COPPER FROM Cu(I) PRECURSORS: A RATE LAW WITH LIGAND INHIBITION

Premises and conventions

CuXL is the precursor. X is a ligand counted as X⁻, L a neutral ligand, * a free surface site. Two surface steps:

Step 1, exchange: CuXL(g) + * ⇌ CuX* + L(g)
Step 2, disproportionation: 2 CuX* → Cu + CuX₂(g) + 2 *

– P and P_L are the partial pressures of CuXL and L at the surface. The gas is ideal.
– θ is the fraction of sites that hold CuX. L and CuX₂ occupy no sites, and step 2 is irreversible.
– All sites are alike. The growing film keeps the number of sites per area constant.
– CuX species sit on the sites at random, without interaction.
– r is the number of copper atoms added to the film per area and time. Every rate below is per area and time.

PROBLEM 1. Net reaction and coverage

(a) Add the steps to a net reaction without surface species. (b) Find θ when step 1 is in equilibrium.

Solution

(a) One event of step 2 uses two CuX*, so step 1 must run twice. The sum is

2 CuXL(g) → Cu + CuX₂(g) + 2 L(g).

Two Cu(I) become one Cu(0) and one Cu(II). Each copper atom in the film therefore costs two precursor molecules and releases two molecules of L.

(b) The forward rate of step 1 needs a precursor molecule and a free site: a P (1 − θ). The reverse rate needs a ligand molecule and an occupied site: d P_L θ. The coefficients a and d depend on temperature alone. Equilibrium sets the two rates equal:

a P (1 − θ) = d P_L θ.

With K = a/d, which is a pure number because one gas molecule stands on each side of step 1,

θ = K P / (P_L + K P).   (1)

Free ligand lowers θ although it takes no site: it carries CuX back into the gas as CuXL.

PROBLEM 2. From coverage to copper rate

There are N sites per area, each with z neighbours. A neighbouring pair of CuX* reacts with frequency ν. Find r.

Solution

Counting z neighbours for each of N sites counts every pair twice, so there are zN/2 neighbouring pairs per area. With random occupation, both sites of a pair are filled with probability θ². Each event adds one copper atom. Hence

r = k θ², with k = zNν/2.   (2)

Check of the pair count on a ring of four sites, which has four neighbouring pairs:
– Two CuX: four arrangements have one filled pair each. Weight θ²(1 − θ)², contribution 4θ²(1 − θ)².
– Three CuX: four arrangements have two filled pairs each. Contribution 8θ³(1 − θ).
– Four CuX: one arrangement has four filled pairs. Contribution 4θ⁴.
The sum is 4θ²[(1 − θ) + θ]² = 4θ², as the rule demands.

Equations (1) and (2) give the rate law:

r = k [K P / (P_L + K P)]².   (3)

The constant k is defined per copper atom deposited. The loss of CuX* in step 2 is 2r, since one of the two copper atoms leaves as CuX₂.

PROBLEM 3. Reaction orders

Find the orders in P and P_L at any coverage, and the limits of low and high coverage.

Solution

Take the logarithm of (3):

ln r = ln k + 2 ln(K P) − 2 ln(P_L + K P).

The order in a pressure is the derivative of ln r with respect to the logarithm of that pressure, the other one being fixed:

order in P = 2 − 2KP/(P_L + KP) = 2(1 − θ),
order in P_L = −2P_L/(P_L + KP) = −2(1 − θ).   (4)

The two orders add to zero. The rate depends on the ratio P/P_L, and scaling both pressures by one factor leaves it unchanged.

From (1), 1 − θ = P_L/(P_L + KP). The rate law can thus be written

r = k K² (P/P_L)² (1 − θ)².

Low coverage, KP ≪ P_L: the last factor tends to 1 and

r → k K² P²/P_L².   (5)

The rate is second order in precursor and inverse second order in free ligand. One power of P/P_L comes from each of the two CuX* that must meet.

High coverage, KP ≫ P_L: θ → 1, r → k, and both orders vanish.

PROBLEM 4. Reading k and K from rates

(a) Find a plot that makes (3) a straight line, and obtain k and K from two rates. (b) Show that the same plot is curved if one CuX* alone yields the copper, with r = k₁θ.

Solution

(a) Let q = P_L/P. Then θ = K/(q + K), and the inverse square root of (3) is

y = r^(−1/2) = k^(−1/2) (1 + q/K).

This is linear in q, with intercept k^(−1/2) and slope k^(−1/2)/K. Two points (q₁, y₁) and (q₂, y₂) give

intercept = (q₂y₁ − q₁y₂)/(q₂ − q₁), slope = (y₂ − y₁)/(q₂ − q₁).

Therefore

k = [(q₂ − q₁)/(q₂y₁ − q₁y₂)]²,
K = (q₂y₁ − q₁y₂)/(y₂ − y₁).

A third rate at another q tests the law, because its point must fall on the same line.

(b) With r = k₁θ, y = k₁^(−1/2) (1 + q/K)^(1/2). Its second derivative is

d²y/dq² = −k₁^(−1/2) (1 + q/K)^(−3/2)/(4K²) < 0.

The curve bends downward. A straight plot over a range of q thus speaks against the one-species law and agrees with the pair law.

PROBLEM 5. When does step 1 count as equilibrated?

Step 2 drains CuX* and pulls step 1 out of equilibrium. Keep a and d finite, and bound the error of (3) in the steady state at fixed P and P_L.

Solution

Gain and loss of CuX* balance:

a P (1 − θ) − d P_L θ − 2kθ² = 0.

The factor 2 is the loss of two CuX* per event. Let S = aP + dP_L, and let θ₀ = aP/S be the equilibrium coverage (1). Division by S gives

θ = θ₀ − (2k/S) θ².   (6)

So θ < θ₀, and the relative shortfall obeys

(θ₀ − θ)/θ₀ = 2kθ²/(Sθ₀) < 2kθ₀/S ≡ ε.

For the rate,

1 − (θ/θ₀)² = (1 − θ/θ₀)(1 + θ/θ₀) < 2ε.   (7)

Equation (3) overstates the steady rate, and the shortfall is less than the fraction 2ε of its value. The condition for (3) is ε ≪ 1. Because ε = 2kaP/S², it falls as P_L rises at fixed P: added ligand speeds the reverse exchange and lowers the drain.

The positive root of the balance is

θ = 2aP / [S + √(S² + 8kaP)].

To first order in k it equals θ₀(1 − ε). For k → ∞ it gives kθ² → aP/2. Adsorption then sets the rate, which is first order in precursor and independent of ligand. The orders 2 and −2 thus rest on a fast, reversible step 1.

PROBLEM 6. Ligand made by the deposition itself

A well-stirred reactor has deposition area A and volume flow V̇. The precursor enters at partial pressure P_f, highly diluted in carrier gas, so that V̇ stays constant. Gas and surface share one temperature T, and the surface sees the stirred gas. No ligand is fed. Step 1 is equilibrated. Find the order of r in P_f.

Solution

Two precursor molecules vanish and two L appear per copper atom (Problem 1). The balances of molecules per time are

V̇ (P_f − P)/(k_B T) = 2rA, V̇ P_L/(k_B T) = 2rA.

With b = 2k_B T A/V̇ and the converted fraction x = 1 − P/P_f,

P = (1 − x)P_f, P_L = xP_f, r = xP_f/b.

P_f cancels from the coverage:

θ = K(1 − x)/D, with D = x + K(1 − x).

The operating point solves

xP_f = b k θ(x)².   (8)

The left side rises with x from 0 to P_f, and the right side falls from bk to 0. There is one solution.

Now the order. Differentiate ln θ = ln K + ln(1 − x) − ln D:

d ln θ/d ln x = −x/(1 − x) − x(1 − K)/D = −x/[(1 − x)D].

The last step uses D + (1 − K)(1 − x) = 1. Since r = kθ²,

d ln r = −m d ln x, with m = 2x/[(1 − x)D].

From r = xP_f/b at fixed b, d ln r = d ln x + d ln P_f. Eliminating d ln x gives

d ln r/d ln P_f = m/(1 + m).   (9)

For K ≪ x ≪ 1, D → x and m → 2, so the order is 2/3. In this regime (8) reads x³ = bkK²/P_f, and

r = (k K² P_f²/b²)^(1/3).

The surface law is still second order in P. The feed order drops to 2/3 because a faster reaction makes more of its own inhibitor. As b is proportional to 1/V̇, the rate also grows as V̇^(2/3): flow sweeps the ligand out.

To see the orders of (4) in the feed pressures, feed ligand at a pressure P_Lf such that the converted pressure xP_f is small against both P_f and P_Lf. Then P ≈ P_f and P_L ≈ P_Lf, both set from outside.

PROBLEM 7. Cu(hfac)(cyclooctadiene) at 200 °C

Here X = hfac (hexafluoroacetylacetonate, C₅HF₆O₂) and L = cyclooctadiene (C₈H₁₂). The molecular masses are 379 amu for the precursor and 108 amu for L. Take the two-step mechanism as the model, with these assumed parameters at 200 °C:

– assumed exchange constant K = 0.05
– assumed pair constant k = 2 × 10²¹ m⁻² s⁻¹
– assumed atom density of the film n = 8 × 10²⁸ m⁻³
– assumed probability s = 0.05 that a precursor molecule striking a free site reacts by step 1

The results are those of the model.

(a) Find coverage, growth rate and the response to each pressure at P = 10 Pa and P_L = 10 Pa at the surface. (b) Check the equilibrium of step 1. (c) A stirred reactor as in Problem 6 has A = 0.03 m² and V̇ = 0.005 m³/s. Precursor is fed at 10 Pa. Compare growth without fed ligand and with ligand fed at 10 Pa.

Solution

(a) Equation (1) gives θ = 0.0476. Equation (3) gives r = 4.54 × 10¹⁸ m⁻² s⁻¹. The film thickens at

G = r/n = 0.0567 nm/s.

By (4) the orders are 1.90 in precursor and −1.90 in ligand. Finite changes follow from (3):

– doubling P multiplies the rate by 3.64; the low-coverage law (5) gives 4
– doubling P_L multiplies it by 0.262; law (5) gives 1/4
– doubling both leaves it unchanged

At the original pressures, law (5) overstates the rate by the factor 1/(1 − θ)² = 1.10.

(b) The kinetic theory of an ideal gas gives the number of precursor molecules of mass M striking unit area per time as P/√(2πMk_BT). Hence

a = s/√(2πMk_BT), d = a/K.

The same formula for L turns d into a reaction probability of L on an occupied site:

s_L = (s/K)√(M_L/M) = 0.534.

This is below 1, so the assumed s and K are compatible. With these a and d, ε = 2kθ₀/(aP + dP_L) = 0.0029. By (7), finite exchange lowers the rate by less than 0.58 percent.

(c) Without fed ligand, b k = 157 Pa, and (8) gives

x = 0.255, θ = 0.128, G = 0.406 nm/s.

The order in the feed pressure from (9) is 0.701. At the solved pressures, (7) bounds the effect of finite exchange at 5.6 percent of the rate.

With fed ligand, P_L = P_Lf + xP_f, while P = (1 − x)P_f as before. The balance becomes

xP_f = b k {K(1 − x)P_f / [P_Lf + xP_f + K(1 − x)P_f]}².

Its solution is

x = 0.0315, θ = 0.0448, G = 0.0503 nm/s.

The corresponding bound from (7) is 0.53 percent.

At equal precursor feed, the added cyclooctadiene slows the model's growth by a factor of 8.09. It also lowers the converted fraction from 0.255 to 0.0315. The precursor pressure at the surface therefore rises while the rate falls: the slowdown comes from the ligand term in (3), not from depletion of the precursor.

P_f, the feed pressure of the precursor, is varied in the plot of the model's growth rate G, without fed ligand and with ligand fed at 10 Pa; step 1 is equilibrated, and T, A, V̇, K and k keep their values from this problem. With fed ligand the growth is slower but rises more steeply with P_f, so the gap between the curves narrows towards high feed pressure.

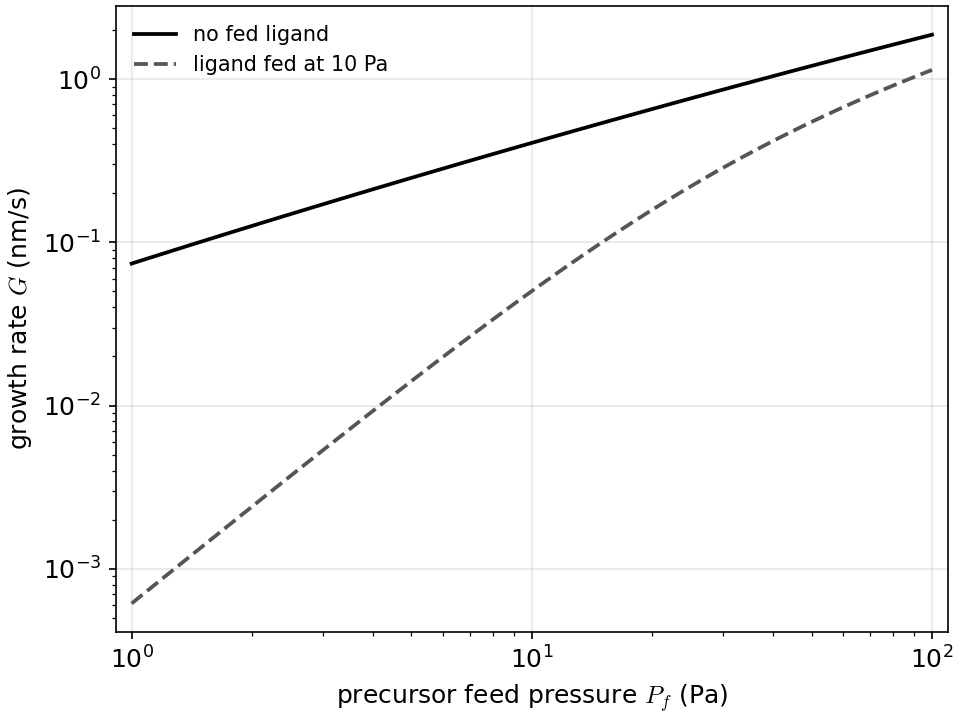

